Movable-saddle law for competing exponentials

1. The integral and its premises

Let s, c and p be positive real numbers, let m be any real number, and define

I_m = ∫₀^∞ x^m exp(−Φ(x)) dx,   Φ(x) = s x + c x^(−p).   (1)

The variable x may carry a dimension, provided that s x and c x^(−p) are pure numbers. The factor exp(−s x) falls faster than any power of x as x → ∞, and the factor exp(−c x^(−p)) falls faster than any power as x → 0, so the integral converges for every m. The first factor suppresses large x and the second suppresses small x, and our task is to find the size of the integral that this competition leaves. The case m = 0 gives the basic law. We carry the power x^m along because the trapping problem of Section 7 needs it.

The numbers p and m are held fixed in every limit. The notation f ~ g means that f/g tends to 1. For the large parameter λ defined below, O(λ⁻²) denotes a quantity whose magnitude is at most Cλ⁻² for all λ ≥ 1, where C may depend on p and m but not on s or c.

2. The moving saddle

The first two derivatives of the exponent are

Φ′(x) = s − p c x^(−p−1),   Φ″(x) = p(p + 1) c x^(−p−2).

The second derivative is positive, and Φ diverges at both ends of the range. Hence Φ has a single stationary point, which is its global minimum. Setting Φ′ = 0 locates it at

x₀ = (p c/s)^(1/(p+1)).   (2)

Regarded as a function of complex x, exp(−Φ) has a saddle point at x₀, and the real axis crosses the saddle in the direction of steepest descent. We define the pure number

λ = s x₀ = (p c)^(1/(p+1)) s^(p/(p+1)).   (3)

Multiplying the condition Φ′(x₀) = 0 by x₀ gives p c x₀^(−p) = s x₀. The two terms of Φ at the saddle are therefore λ and λ/p, and

Φ(x₀) = (1 + 1/p) λ,   Φ″(x₀) = (p + 1) s/x₀.   (4)

The ratio of the two terms is p whatever the values of s and c, so both must be kept in any limit.

Equation (2) shows that the saddle moves. It runs toward the origin when s grows at fixed c, and toward infinity when c grows at fixed s. Its curvature changes as it moves. To control the integral we shall therefore pass to a variable in which the saddle stands still and the exponent is a large parameter times a fixed function.

3. Bringing the saddle to rest

Put x = x₀ exp(u), so that u runs over the whole real line and dx = x du. By the balance found above,

s x = λ exp(u),   c x^(−p) = (λ/p) exp(−p u).

With the abbreviation ν = m + 1, and with the minimum value (4) taken outside, the integral becomes

I_m = x₀^ν exp(−(1 + 1/p)λ) ∫ exp(ν u − λ ψ(u)) du,   (5)

ψ(u) = exp(u) + exp(−p u)/p − 1 − 1/p.   (6)

Here and below, integrals without limits run from −∞ to ∞. The function ψ contains neither s nor c. These two parameters enter the remaining integral through λ alone, so the limits s → ∞ and c → ∞ reduce to the single limit λ → ∞.

The derivatives of ψ of order j ≥ 1 are

ψ^(j)(u) = exp(u) + (−1)^j p^(j−1) exp(−p u).   (7)

At the saddle, which now sits at u = 0, we have

ψ(0) = ψ′(0) = 0,   ψ″(0) = 1 + p,   ψ‴(0) = 1 − p²,   ψ⁗(0) = 1 + p³.   (8)

We also need a bound that holds far from the saddle. Both terms of ψ″(u) = exp(u) + p exp(−p u) are positive. For u ≥ 0 the first is at least 1, and for u ≤ 0 the second is at least p. Thus ψ″(u) ≥ κ for all real u, where κ = min(1, p).

Taylor's theorem with the remainder in integral form now gives

ψ(u) = u² h(u),   h(u) = ∫₀¹ (1 − θ) ψ″(θu) dθ ≥ κ/2.   (9)

The function h is infinitely differentiable, including at u = 0, and by (8) its expansion there is

h(u) = (p + 1)/2 + (1 − p²) u/6 + (1 + p³) u²/24 + ⋯.   (10)

4. The limit and its remainder

By (9), the factor exp(−λψ) lies below a Gaussian whose width in u is proportional to λ^(−1/2). We magnify this region by writing ε = λ^(−1/2) and u = ε v. Then λψ(u) = v² h(εv), and (5) becomes

I_m = x₀^ν λ^(−1/2) exp(−(1 + 1/p)λ) G(ε),   (11)

G(ε) = ∫ exp(E(ε, v)) dv,   E(ε, v) = ν ε v − v² h(εv).   (12)

Nothing has been dropped so far. The definition (12) also makes sense for zero and negative ε, and we study it on the interval −1 ≤ ε ≤ 1.

On this interval the bound (9) gives

exp(E) ≤ exp(|ν| |v| − κ v²/2).

The right side is integrable and independent of ε. At each fixed v, E tends to −(p + 1)v²/2 as ε → 0. The dominated convergence theorem therefore allows the limit to be taken inside the integral, and G(ε) tends to

G(0) = ∫ exp(−(p + 1) v²/2) dv = √(2π/(p + 1)).   (13)

Equations (11) and (13) already fix the leading behaviour. To find the order of the remainder we show that G is smooth. Let q = max(1, p). Differentiating (9) j times and using (7) gives

|h^(j)(u)| ≤ (1 + p^(j+1)) exp(q |u|).

The jth derivative of E with respect to ε is −v^(j+2) h^(j)(εv), with an added term νv when j = 1. Each such derivative is thus bounded by a polynomial in |v| times exp(q|v|). By the chain rule, the jth derivative of exp(E) is exp(E) times a polynomial in the derivatives of E. Since any power of |v| is bounded by a constant times exp(|v|), there are constants A_j and B_j, depending on p and m, such that

|∂^j exp(E)/∂ε^j| ≤ A_j exp(B_j |v| − κ v²/2).

These bounds are again integrable and independent of ε. Consequently G has derivatives of all orders, and they may be computed under the integral sign.

Next, E is unchanged when ε and v both change sign. Substituting −v for v in (12) then shows that G(−ε) = G(ε), so every odd derivative of G vanishes at ε = 0. Taylor's theorem gives G(ε) = G(0) + G″(0)ε²/2 with a remainder no larger than ε⁴/24 times the maximum of |G⁗| on the interval. Since ε² = 1/λ,

G(ε) = G(0) [1 + b_m/λ + O(λ⁻²)],   b_m = G″(0)/(2G(0)).   (14)

The expansion proceeds in whole powers of 1/λ, although the width of the peak is of order λ^(−1/2).

The inequality h ≥ κ/2 also yields a bound for every λ > 0. Inserting it in (12) and completing the square gives G(ε) ≤ √(2π/κ) exp(ν²ε²/(2κ)), and hence

I_m ≤ x₀^ν √(2π/(κλ)) exp(−(1 + 1/p)λ + ν²/(2κλ)).   (15)

5. The first correction and the law

To evaluate b_m, insert (10) in (12) and order the terms by powers of ε:

E = −(p + 1)v²/2 + ε E₁ + ε² E₂ + ⋯,

E₁ = ν v − (1 − p²) v³/6,   E₂ = −(1 + p³) v⁴/24.

The coefficient of ε² in exp(εE₁ + ε²E₂ + ⋯) is E₁²/2 + E₂. Therefore b_m is the average of

E₁²/2 + E₂ = ν² v²/2 − ν(1 − p²) v⁴/6 + (1 − p²)² v⁶/72 − (1 + p³) v⁴/24

over the normalized Gaussian of (13). In that Gaussian the averages of v², v⁴ and v⁶ are 1/(p + 1), 3/(p + 1)² and 15/(p + 1)³. It follows that

b_m = ν²/(2(p + 1)) − ν(1 − p²)/(2(p + 1)²) + 5(1 − p²)²/(24(p + 1)³) − (1 + p³)/(8(p + 1)²).

The factorizations 1 − p² = (1 + p)(1 − p) and 1 + p³ = (1 + p)(1 − p + p²) bring the four terms to a common denominator:

b_m = [12ν(ν + p − 1) + 2p² − 7p + 2]/(24(p + 1)).

Restoring ν = m + 1, we obtain

b_m = [12m(m + p + 1) + (p + 2)(2p + 1)]/(24(p + 1)).   (16)

Finally we combine (11), (13) and (14), and use λ = s x₀ to write x₀ λ^(−1/2) = √(x₀/s). The result is

I_m = x₀^m √(2π x₀/((p + 1)s)) exp(−(1 + 1/p) s x₀) [1 + b_m/λ + O(λ⁻²)].   (17)

For m = 0 its leading term is the movable-saddle law:

∫₀^∞ exp(−s x − c x^(−p)) dx ~ √(2π x₀/((p + 1)s)) exp(−(1 + 1/p) s x₀),   (18)

where x₀ = (p c/s)^(1/(p+1)). By (4), the right side is the peak value exp(−Φ(x₀)) multiplied by the effective width √(2π/Φ″(x₀)).

The premises used are that s and c are real and positive, that p > 0 is fixed, and that λ = s x₀ → ∞. The relative correction to (18) begins with b₀/λ, where b₀ = (p + 2)(2p + 1)/(24(p + 1)). This coefficient is positive, so the integral approaches (18) from above. It grows as p/12 for large p, so the condition s x₀ ≫ 1 is to be read at fixed p.

6. Consequences

Stretched exponential. Substituting (3) in (4) expresses the exponent through the original parameters:

Φ(x₀) = (p + 1) p^(−p/(p+1)) c^(1/(p+1)) s^(p/(p+1)).   (19)

At fixed s we have x₀ = λ/s, and at fixed c we have x₀ = (p c/λ)^(1/p). In either case the prefactor in (17) is a constant times a power of λ, and its logarithm divided by λ tends to zero. Hence ln I_m ~ −Φ(x₀). The powers 1/(p + 1) and p/(p + 1) both lie between 0 and 1. As a function of either c or s, the integral thus falls faster than any inverse power and more slowly than any simple exponential. The weight x^m changes the prefactor and leaves the exponent (19) as it is.

Position and width of the peak. Normalize the integrand of (1) to a probability density and denote its averages by angular brackets. Then ⟨x⟩ = I_(m+1)/I_m and ⟨x²⟩ = I_(m+2)/I_m. From (16),

b_(m+1) − b_m = (2m + p + 2)/(2(p + 1)),   b_(m+2) − 2b_(m+1) + b_m = 1/(p + 1).

Taking ratios of (17), in which the exponentials cancel, gives

⟨x⟩ = x₀ [1 + (2m + p + 2)/(2(p + 1)λ) + O(λ⁻²)],   (20)

⟨x²⟩ − ⟨x⟩² = x₀² [1/((p + 1)λ) + O(λ⁻²)].   (21)

The relative width of the peak therefore shrinks as 1/√((p + 1)λ), whichever way the saddle moves.

The case p = 1. Here x₀ = √(c/s), λ = √(s c) and ψ(u) = 2 cosh u − 2. The modified Bessel function has the representation K_ν(z) = (1/2) ∫ exp(νu − z cosh u) du for z > 0, so (5) reads

I_m = 2 x₀^ν K_ν(2λ).

Equation (16) reduces to b_m = (4ν² − 1)/16. With z = 2λ, the expansion (17) then becomes the large-argument expansion

K_ν(z) = √(π/(2z)) exp(−z) [1 + (4ν² − 1)/(8z) + O(z⁻²)].

7. Exciton survival among random traps

We model the chain as an infinite continuous line and adopt four premises.

(a) A single exciton diffuses along the line with a constant diffusion coefficient D.

(b) The traps are fixed points, distributed as a Poisson process with mean density n.

(c) A trap absorbs the exciton at first contact, and the model contains no other decay channel.

(d) The exciton is created at time t = 0 at a point chosen independently of the traps.

We seek the survival probability S(t), averaged over the arrangements of the traps. By (c), the exciton cannot leave the gap between the two traps that flank its starting point. The calculation therefore separates into the distribution of that gap and the survival within it.

By (b) and (d), the distances ℓ₁ and ℓ₂ from the starting point to the nearest traps on the left and on the right are independent, each with probability density n exp(−nℓ). Change variables to the gap length L = ℓ₁ + ℓ₂ and the starting position ξ = ℓ₁ within the gap. The Jacobian is 1, so the joint density is n² exp(−nL) for 0 < ξ < L. For given L the starting position is thus uniform, and integration over ξ gives the density of L:

w(L) = n² L exp(−nL).   (22)

Within a gap, the probability density ρ(ξ, t) of the exciton obeys

∂ρ/∂t = D ∂²ρ/∂ξ²,   ρ(0, t) = ρ(L, t) = 0,   ρ(ξ, 0) = 1/L.

The modes that satisfy the boundary conditions are sin(kπξ/L) with k = 1, 2, …, and mode k decays at the rate k²π²D/L². The Fourier sine coefficient of the initial density is 4/(kπL) for odd k and zero for even k. Each odd mode integrates over the gap to 2L/(kπ). The probability of surviving in a gap of length L is therefore

P(L, t) = (8/π²) Σ k⁻² exp(−k²π²Dt/L²),   (23)

where Σ runs over k = 1, 3, 5, … here and below. Since Σ k⁻² = π²/8, this satisfies P(L, 0) = 1.

We now average (23) with the weight (22). All terms are positive, so Tonelli's theorem permits the sum and the integral to be interchanged:

S(t) = (8n²/π²) Σ k⁻² ∫₀^∞ L exp(−nL − k²π²Dt/L²) dL.   (24)

The competition of (1) has appeared: long gaps are exponentially rare, and short gaps are emptied exponentially fast. Each integral has the form (1) with

x = L,   m = 1,   p = 2,   s = n,

and with k²c in place of c, where c = π²Dt. For the lowest mode, (2) and (3) give

L₀ = (2π²Dt/n)^(1/3),   λ = nL₀ = (2π²n²Dt)^(1/3).   (25)

The higher modes must be bounded before the sum can be replaced by its first term. Write I_m(c) to display the dependence on c at s = n and p = 2. This function decreases as c increases, and k² ≥ 9 for all higher modes. Hence

Σ k⁻² I_m(k²c) = I_m(c) (1 + r_m),   0 < r_m ≤ (π²/8 − 1) I_m(9c)/I_m(c).

Replacing c by 9c multiplies both L₀ and λ by 9^(1/3). By (17),

I_m(9c)/I_m(c) ~ 3^((2m+1)/3) exp(−(3/2)(9^(1/3) − 1)λ).   (26)

Thus r_m vanishes faster than any power of 1/λ and can be absorbed in the remainder O(λ⁻²).

For m = 1 and p = 2, equation (16) gives b₁ = 17/18. Applying (17) to the first term of (24) then yields

S(t) = (8/π²) √(2π/3) λ^(3/2) exp(−3λ/2) [1 + 17/(18λ) + O(λ⁻²)].   (27)

Since λ^(3/2) = πn√(2Dt) by (25), the leading term in the original variables is

S(t) ~ 16 n √(Dt/(3π)) exp(−a t^(1/3)),   a = (3/2)(2π²n²D)^(1/3).   (28)

This holds under premises (a) to (d) in the limit n²Dt → ∞. The power 1/3 is the value of 1/(p + 1) for p = 2, and p = 2 comes from the L⁻² dependence of the diffusive decay rates. Of the exponent 3λ/2, the part λ is the cost of finding a gap of length L₀, and the part λ/2 is the decay inside that gap.

Among the excitons that survive to time t, the gap length has the density w(L)P(L, t)/S(t). Its moments are ratios of the sums Σ k⁻² I_m(k²c), so the bound (26) lets us use (20) and (21) with m = 1 and p = 2. The mean gap and its standard deviation σ are

⟨L⟩ = L₀ [1 + 1/λ + O(λ⁻²)],   σ ~ L₀/√(3λ).   (29)

The survivors thus occupy gaps whose length grows as t^(1/3). For comparison, equally spaced traps of the same density have L = 1/n in every gap, and (23) then bounds the survival probability by the simple exponential exp(−π²n²Dt). The stretching in (28) therefore comes from the distribution of gap lengths.

8. Numerical illustration

Take a model chain with an assumed diffusion coefficient D = 0.1 cm²/s and an assumed mean trap spacing 1/n = 20 nm. The results below belong to this model. The stretched exponential in (28) has the time constant a⁻³ = 4/(27π²n²D) = 0.600 ps.

To obtain values that do not rest on the saddle expansion, put L = L₀y in (24):

S(t) = (8λ²/π²) Σ k⁻² ∫₀^∞ y exp(−λ(y + k²/(2y²))) dy.   (30)

We evaluate the terms up to k = 19 by numerical quadrature. Because the weights 8/(π²k²) add up to 1, the omitted terms total at most n² I₁(21²c). We bound this in turn by (15), with κ = 1 and ν = 2. Relative to S, the largest value of that bound at the four times below is 1.4 × 10⁻⁶.

In the table, S is the quadrature value, S₀ is the leading law (28), and S₁ = S₀[1 + 17/(18λ)] includes the first correction.

t (ns)     λ     L₀ (nm)     S     S₀/S     S₁/S
0.01     1.70     34.1     0.340     0.595     0.926
0.1     3.67     73.4     0.0430     0.781     0.982
1     7.90     158     2.08 × 10⁻⁴     0.889     0.996
10     17.0     341     7.06 × 10⁻¹⁰     0.946     0.999

Both ratios rise toward 1 as λ increases, and S₁ is closer to S than S₀ is in every row. According to (27), the quantity λ(S/S₀ − 1) tends to 17/18 = 0.944. In the last row it equals 0.963.

At t = 1 ns the saddle lies at L₀ = 158 nm, which is 7.90 mean trap spacings. Integrating (22) from L₀ to infinity shows that a fraction (1 + λ) exp(−λ) = 0.00329 of the excitons is created in gaps at least this long. For the survivors, (29) gives a mean gap L₀ + 1/n = 178 nm and a leading-order standard deviation of 32.5 nm; quadrature of the mean gives 180 nm. The stretched exponent at this time is a t^(1/3) = 11.9, and the survival probability is 2.08 × 10⁻⁴. With equally spaced traps of the same density the exponent would be π²n²Dt = 247.

Averaging over the gap lengths in (24) is the step that stretches the decay, as the plot of −ln S against t on logarithmic axes shows for D = 0.1 cm²/s and 1/n = 20 nm. The exponent π²n²Dt for equally spaced traps rises with slope 1, whereas the quadrature result for random traps slowly approaches the line a t^(1/3), of slope 1/3. The leading law S₀, which includes the prefactor in (28), accounts for most of the remaining difference at long times, and S₁ stays close to the quadrature result over the whole range.

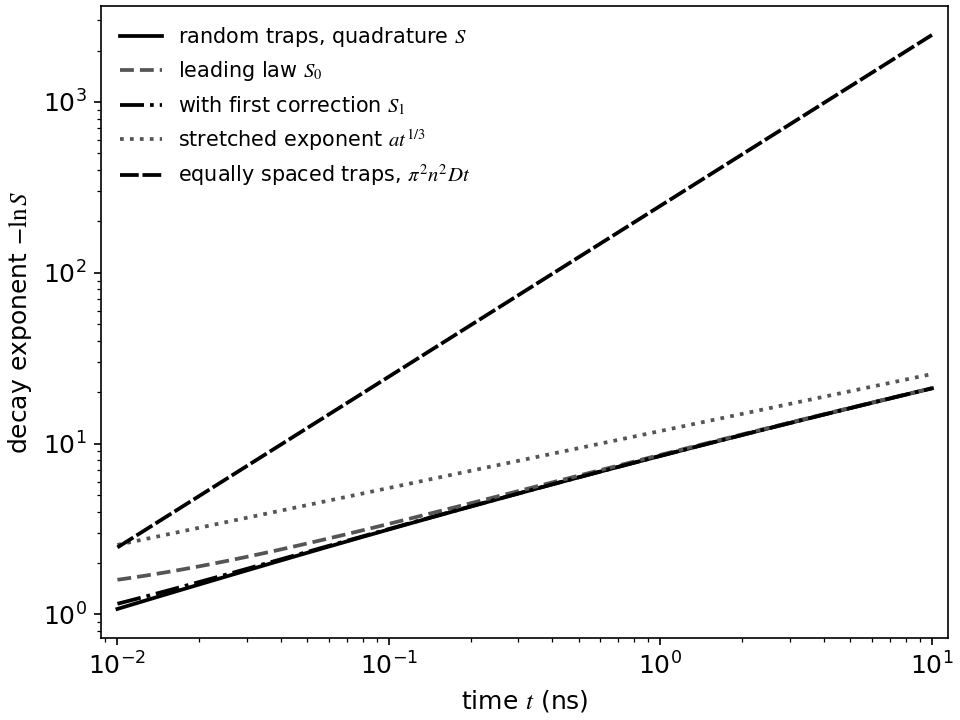

